# Growth of Cu₃Sn after all tin is consumed

## Premises and notation

A planar joint between two copper pads loses its last free tin at time $t_0$. From then on it has the mirror-symmetric sequence Cu | Cu₃Sn | Cu₆Sn₅ | Cu₃Sn | Cu, and one half of it is treated. The coordinate $z$ runs from the copper towards the midplane. The Cu/Cu₃Sn interface lies at $z_a$ and the Cu₃Sn/Cu₆Sn₅ interface at $z_b$.

Index 1 denotes Cu₃Sn and index 2 denotes Cu₆Sn₅. The Cu₃Sn thickness is $x_1=z_b-z_a$. The Cu₆Sn₅ thickness in one half of the joint is $x_2$, so that after $t_0$ the central layer is $2x_2$ thick. The thickness of one copper pad is $h$. The values at $t_0$ are $x_{10}$, $x_{20}$ and $h_0$. The symbol $N$ is the atomic fraction of tin.

1. The temperature and the cross-section are constant, transport is along $z$, and no atoms enter or leave the joint.
2. Every atom, Cu or Sn, occupies the same volume $\Omega$ in every phase, and no voids form.
3. The interfaces are in local equilibrium, and no further phase forms. The copper has $N=0$ and carries no flux.
4. The homogeneity ranges of the compounds are narrow. Each compound enters the atom balances with its stoichiometric composition, and the flux within each layer is independent of $z$ (quasi-steady diffusion).

## Problem 1. What the atom balance fixes

Find the tin fractions $N_1$ and $N_2$. Express $x_2$ and $h$ through $x_1$ for $t\ge t_0$.

**Solution.** Cu₃Sn has one tin atom among 4 atoms, and Cu₆Sn₅ has five among 11:

$$N_1=\frac14,\qquad N_2=\frac5{11},\qquad N_2-N_1=\frac9{44}.$$

A layer of thickness $x$ holds $x/\Omega$ atoms per unit area, of which $Nx/\Omega$ are tin. After $t_0$ all tin is in the two compounds, so conservation of tin and of the total number of atoms gives

$$N_1x_1+N_2x_2=N_1x_{10}+N_2x_{20},\qquad h+x_1+x_2=h_0+x_{10}+x_{20}.$$

Solving for $x_2$ and $h$,

$$x_2=x_{20}-\frac{N_1}{N_2}(x_1-x_{10})=x_{20}-\frac{11}{20}(x_1-x_{10}), \tag{1}$$

$$h=h_0-\frac{N_2-N_1}{N_2}(x_1-x_{10})=h_0-\frac{9}{20}(x_1-x_{10}). \tag{2}$$

These ratios are those of the reaction

$$\mathrm{Cu_6Sn_5}+9\,\mathrm{Cu}\rightarrow5\,\mathrm{Cu_3Sn},$$

in which 11 atoms of Cu₆Sn₅ and 9 atoms of copper become 20 atoms of Cu₃Sn.

## Problem 2. The fluxes in the two compounds

Find the tin flux through Cu₃Sn for an interdiffusion coefficient $\tilde D(N)>0$ that may depend on composition. Find the flux through Cu₆Sn₅ before and after $t_0$.

**Solution.** Take the frame in which the outer face of the copper is at rest. By premise 2 the density of atoms is $1/\Omega$ everywhere, so the sum of the copper and tin fluxes is independent of $z$. This sum vanishes at the outer face and therefore throughout. The total thickness is constant, so the midplane is at rest too.

In this frame Fick's law for the tin flux $J$ reads

$$j\equiv\Omega J=-\tilde D\,\frac{\partial N}{\partial z},$$

where $j$ has the dimension of a velocity. Let $N_1^-$ and $N_1^+>N_1^-$ be the compositions of Cu₃Sn in equilibrium with Cu and with Cu₆Sn₅. By premise 4 the flux $j_1$ is uniform, and integration from $z_a$ to $z_b$ gives

$$j_1=-\frac{D_1}{x_1},\qquad D_1\equiv\int_{N_1^-}^{N_1^+}\tilde D\,dN. \tag{3}$$

The quantity $D_1$ is the **integrated interdiffusion coefficient** of Cu₃Sn. It is constant in time by premises 1 and 3. For constant $\tilde D$ it equals $\tilde D\,\Delta N$, with $\Delta N=N_1^+-N_1^-$. The minus sign in (3) means that tin moves towards the pad, while an equal flux of copper moves towards the midplane.

Before $t_0$ the Cu₆Sn₅ layer lies between Cu₃Sn and tin. The same integration gives $j_2=-D_2/x_2$, where $D_2$ is the integrated coefficient of Cu₆Sn₅.

After $t_0$ the Cu₆Sn₅ extends across the midplane. Mirror symmetry makes the flux odd about that plane, and without a tin source it is continuous there, so it vanishes there. Since it is uniform within the layer,

$$j_2=0\qquad(t>t_0). \tag{4}$$

## Problem 3. The motion of the interfaces

Derive the velocity of each interface and the growth rate of Cu₃Sn. How does the rate change when the tin runs out?

**Solution.** Consider an interface moving with velocity $v$. The composition and flux are $N_L$, $j_L$ on its low-$z$ side and $N_R$, $j_R$ on its high-$z$ side. In a thin fixed slab around the interface, a thickness $v\,dt$ of composition $N_R$ is replaced by composition $N_L$ during $dt$. The tin for this change is the net inflow $(j_L-j_R)\,dt$. Hence

$$(N_R-N_L)\,v=j_R-j_L. \tag{5}$$

At $z_a$ the copper has $N_L=0$ and $j_L=0$, while $N_R=N_1$ and $j_R=j_1$. At $z_b$ the values are $N_L=N_1$, $j_L=j_1$, $N_R=N_2$ and $j_R=j_2$. With (3),

$$\frac{dz_a}{dt}=-\frac{D_1}{N_1x_1},\qquad \frac{dz_b}{dt}=\frac{1}{N_2-N_1}\left(\frac{D_1}{x_1}+j_2\right). \tag{6}$$

Subtract the first equation from the second and use

$$\frac1{N_1}+\frac1{N_2-N_1}=\frac{N_2}{N_1(N_2-N_1)}=\frac{80}{9}.$$

Before $t_0$, with $j_2=-D_2/x_2$, the result is

$$\frac{dx_1}{dt}=\frac{80}{9}\frac{D_1}{x_1}-\frac{44}{9}\frac{D_2}{x_2}. \tag{7}$$

The second term is the loss of Cu₃Sn to Cu₆Sn₅ caused by the flux through the latter. By (4) this term is absent after $t_0$:

$$\frac{dx_1}{dt}=\frac{N_2}{N_1(N_2-N_1)}\frac{D_1}{x_1}=\frac{80}{9}\frac{D_1}{x_1}. \tag{8}$$

In the quasi-steady model the growth rate thus rises at $t_0$ by $44D_2/(9x_{20})$, and $D_2$ drops out of the later kinetics.

After $t_0$ the layer advances into the copper at the speed $4D_1/x_1$ and into the Cu₆Sn₅ at the speed $44D_1/(9x_1)$. These speeds are $9/20$ and $11/20$ of the rate (8), in agreement with (2) and (1).

## Problem 4. The growth law

Integrate (8) from $t_0$. Find the initial behaviour of the added thickness, and show how $D_1$ follows from two thickness readings.

**Solution.** Multiplying (8) by $2x_1$ turns the left side into $d(x_1^2)/dt$ and the right side into a constant. With $x_1(t_0)=x_{10}$,

$$\boxed{x_1^2-x_{10}^2=\frac{2D_1N_2}{N_1(N_2-N_1)}\,(t-t_0)} \tag{9}$$

For $N_1=1/4$ and $N_2=5/11$ the rate constant is

$$K\equiv\frac{2D_1N_2}{N_1(N_2-N_1)}=\frac{160}{9}D_1. \tag{10}$$

Factorising the left side of (9) gives

$$x_1-x_{10}=\frac{K(t-t_0)}{x_1+x_{10}}.$$

For $K(t-t_0)\ll x_{10}^2$ the denominator tends to $2x_{10}$, so the added thickness starts linearly in time, with slope $K/(2x_{10})$.

The square $x_1^2$ is linear in time throughout the stage. Two readings $x_1'$ and $x_1''$ at times $t'$ and $t''$ within the stage therefore give

$$D_1=\frac{9}{160}\,\frac{(x_1'')^2-(x_1')^2}{t''-t'}.$$

## Problem 5. The end of the stage

Find the final Cu₃Sn thickness, the condition for copper to be in excess, and the time $t_f$ at which Cu₆Sn₅ vanishes. What fraction of the stage has passed when half of the Cu₆Sn₅ is gone?

**Solution.** Setting $x_2=0$ in (1) gives

$$x_{1f}=x_{10}+\frac{N_2}{N_1}x_{20}=x_{10}+\frac{20}{11}x_{20}. \tag{11}$$

By (2), each pad has then lost a thickness $(N_2-N_1)x_{20}/N_1$. Copper is in excess if

$$h_0>\frac{9}{11}x_{20}. \tag{12}$$

Insert (11) into (9) and write $x_{1f}^2-x_{10}^2=(x_{1f}-x_{10})(x_{1f}+x_{10})$:

$$t_f-t_0=\frac{(N_2-N_1)\,x_{20}}{D_1}\left(x_{10}+\frac{N_2}{2N_1}x_{20}\right)=\frac{9x_{20}}{44D_1}\left(x_{10}+\frac{10}{11}x_{20}\right). \tag{13}$$

Equation (9) holds for $t_0\le t\le t_f$ under premises 1 to 4 and condition (12). At $t_f$ the two Cu₃Sn layers meet at the midplane. They then hold all the tin, so the tin balance keeps $x_1$ at $x_{1f}$.

Since (1) is linear, half of the Cu₆Sn₅ is gone when $x_1=(x_{10}+x_{1f})/2$. By (9), this happens at a time $t_{1/2}$ given by

$$\frac{t_{1/2}-t_0}{t_f-t_0}=\frac{\tfrac14(x_{1f}+x_{10})^2-x_{10}^2}{x_{1f}^2-x_{10}^2}=\frac{x_{1f}+3x_{10}}{4(x_{1f}+x_{10})}. \tag{14}$$

The last expression equals $\tfrac14+x_{10}/[2(x_{1f}+x_{10})]$. It lies between $1/4$ and $1/2$, because $0<x_{10}<x_{1f}$.

## Problem 6. A test of the quasi-steady premise

Drop premise 4 for the Cu₃Sn layer. Take a constant $\tilde D$, boundary compositions $N_1^\pm=N_1\pm\Delta N/2$, and Cu₆Sn₅ uniform at $N_2$. Find the self-similar solution of $\partial N/\partial t=\tilde D\,\partial^2N/\partial z^2$. Compare its rate constant with $K$ for the assumed model widths $\Delta N$ = 0.01 and 0.001.

**Solution.** Count the time $\tau$ from the instant at which the self-similar layer has zero thickness, and measure $z$ from its position at that instant. Put

$$z_a=-2a\sqrt{\tilde D\tau},\qquad z_b=2b\sqrt{\tilde D\tau},\qquad u=\frac{z}{2\sqrt{\tilde D\tau}},$$

with positive constants $a$ and $b$. The function $\operatorname{erf}u$ solves the diffusion equation. With $S=\operatorname{erf}a+\operatorname{erf}b$, the profile that takes the boundary values and its flux are

$$N=N_1^-+\Delta N\,\frac{\operatorname{erf}u+\operatorname{erf}a}{S},\qquad j=-\frac{\Delta N}{S}\sqrt{\frac{\tilde D}{\pi\tau}}\;e^{-u^2}.$$

The interface velocities are $-a\sqrt{\tilde D/\tau}$ and $b\sqrt{\tilde D/\tau}$. Applying (5) with the local compositions and fluxes at $u=-a$ and $u=b$ gives

$$N_1^-\,a\,e^{a^2}=(N_2-N_1^+)\,b\,e^{b^2}=\frac{\Delta N}{\sqrt\pi\,S}. \tag{15}$$

The thickness obeys $x_1^2=4(a+b)^2\tilde D\tau$, so its square again grows linearly, with the constant $K_s=4(a+b)^2\tilde D$. Using (10) with $D_1=\tilde D\,\Delta N$,

$$\frac{K_s}{K}=\frac{9(a+b)^2}{40\,\Delta N}.$$

As $\Delta N\to0$, both $a$ and $b$ tend to zero, the exponentials tend to 1, and $S$ approaches $2(a+b)/\sqrt\pi$. Equations (15) become

$$2a(a+b)=\frac{\Delta N}{N_1},\qquad 2b(a+b)=\frac{\Delta N}{N_2-N_1}.$$

Their sum is $2(a+b)^2=80\,\Delta N/9$, so $K_s/K\to1$. The rate constant of (9) is the narrow-range limit of the self-similar solution. For the two assumed widths, numerical solution of (15) gives:

| $\Delta N$ | $a$ | $b$ | $K_s/K-1$ |
|---|---|---|---|
| 0.01 | 0.0956 | 0.117 | 1.5 % |
| 0.001 | 0.0300 | 0.0367 | 0.15 % |

## Problem 7. A joint that enters the stage with 1 µm of Cu₃Sn

A joint has $x_{10}$ = 1 µm of Cu₃Sn on each pad when its tin runs out. The following are assumed parameters of a model joint, and the numerical results belong to that model:

- Cu₆Sn₅ half-thickness $x_{20}$ = 2 µm;
- copper thickness $h_0$ = 5 µm per pad;
- integrated coefficients $D_1$ = 2 × 10⁻¹⁸ m²/s and $D_2$ = 5 × 10⁻¹⁸ m²/s at the annealing temperature.

(a) Check that copper is in excess and find the final Cu₃Sn thickness.

(b) Find the growth rate just before and just after $t_0$.

(c) Find the duration of the stage and the time needed to consume half of the Cu₆Sn₅.

(d) Give the thicknesses after 10, 50 and 100 h, and describe the final joint.

**Solution.**

(a) By (12), full conversion takes 1.64 µm of copper from each pad. This is less than the 5 µm present, so copper is in excess. Equation (11) gives $x_{1f}$ = 4.64 µm.

(b) Just before $t_0$, equation (7) gives 20 nm/h. Just after $t_0$, equation (8) gives 64 nm/h. The loss of the tin supply raises the growth rate by a factor of 3.2.

(c) By (10), $K$ = 3.56 × 10⁻¹⁷ m²/s, or 0.128 µm²/h. Equation (13) gives $t_f-t_0$ = 5.76 × 10⁵ s, or 160 h. By (14), half of the Cu₆Sn₅ is gone after a fraction 0.339 of this time, which is 54.2 h.

(d) All three times are shorter than $t_f-t_0$, so (9) applies in the form

$$x_1=\sqrt{x_{10}^2+K(t-t_0)}.$$

Equations (1) and (2) then give $x_2$ and $h$.

| $t-t_0$ (h) | Cu₃Sn, $x_1$ (µm) | Cu₆Sn₅, $x_2$ (µm) | Cu, $h$ (µm) |
|---|---|---|---|
| 0 | 1.00 | 2.00 | 5.00 |
| 10 | 1.51 | 1.72 | 4.77 |
| 50 | 2.72 | 1.05 | 4.23 |
| 100 | 3.71 | 0.51 | 3.78 |
| 160 | 4.64 | 0 | 3.36 |

In the model joint each Cu₃Sn layer grows from 1 µm to 4.64 µm in 160 h. The Cu₆Sn₅ has then vanished, and the joint consists of 9.27 µm of Cu₃Sn between two copper pads, each 3.36 µm thick.

How is the conversion spread over these 160 h? The plot shows the three thicknesses in one half of the model joint, from (9), (1) and (2) with $D_1$ = 2 × 10⁻¹⁸ m²/s, $x_{10}$ = 1 µm, $x_{20}$ = 2 µm and $h_0$ = 5 µm. All three change fastest at the start and more slowly as the Cu₃Sn thickens, so the first half of the Cu₆Sn₅ is gone after 54.2 h, at the mark $t_{1/2}$, while the second half takes another 106 h.

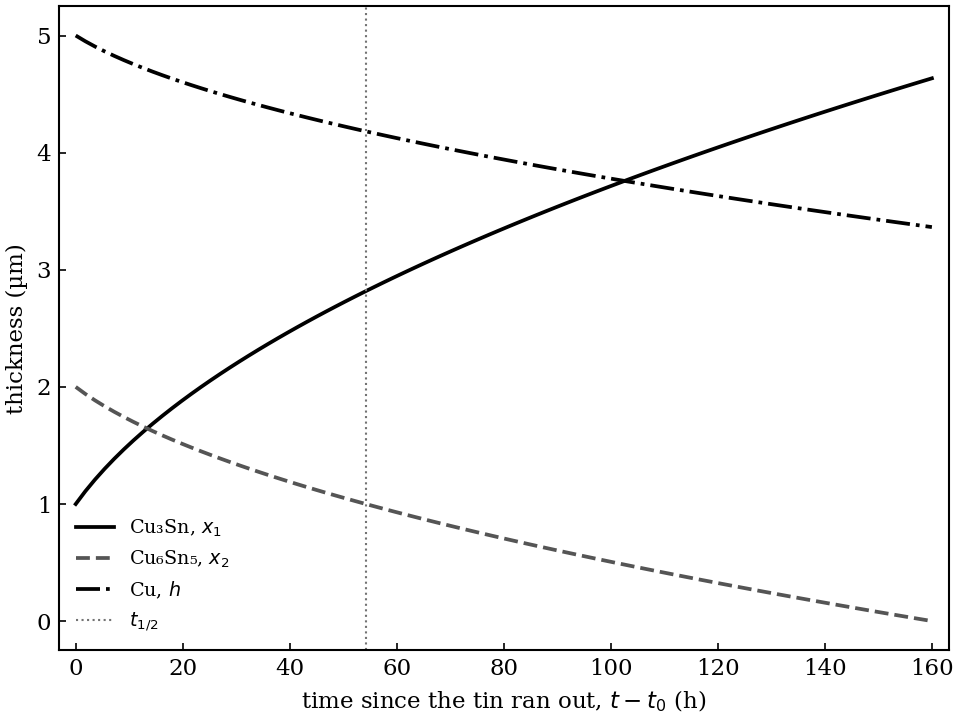

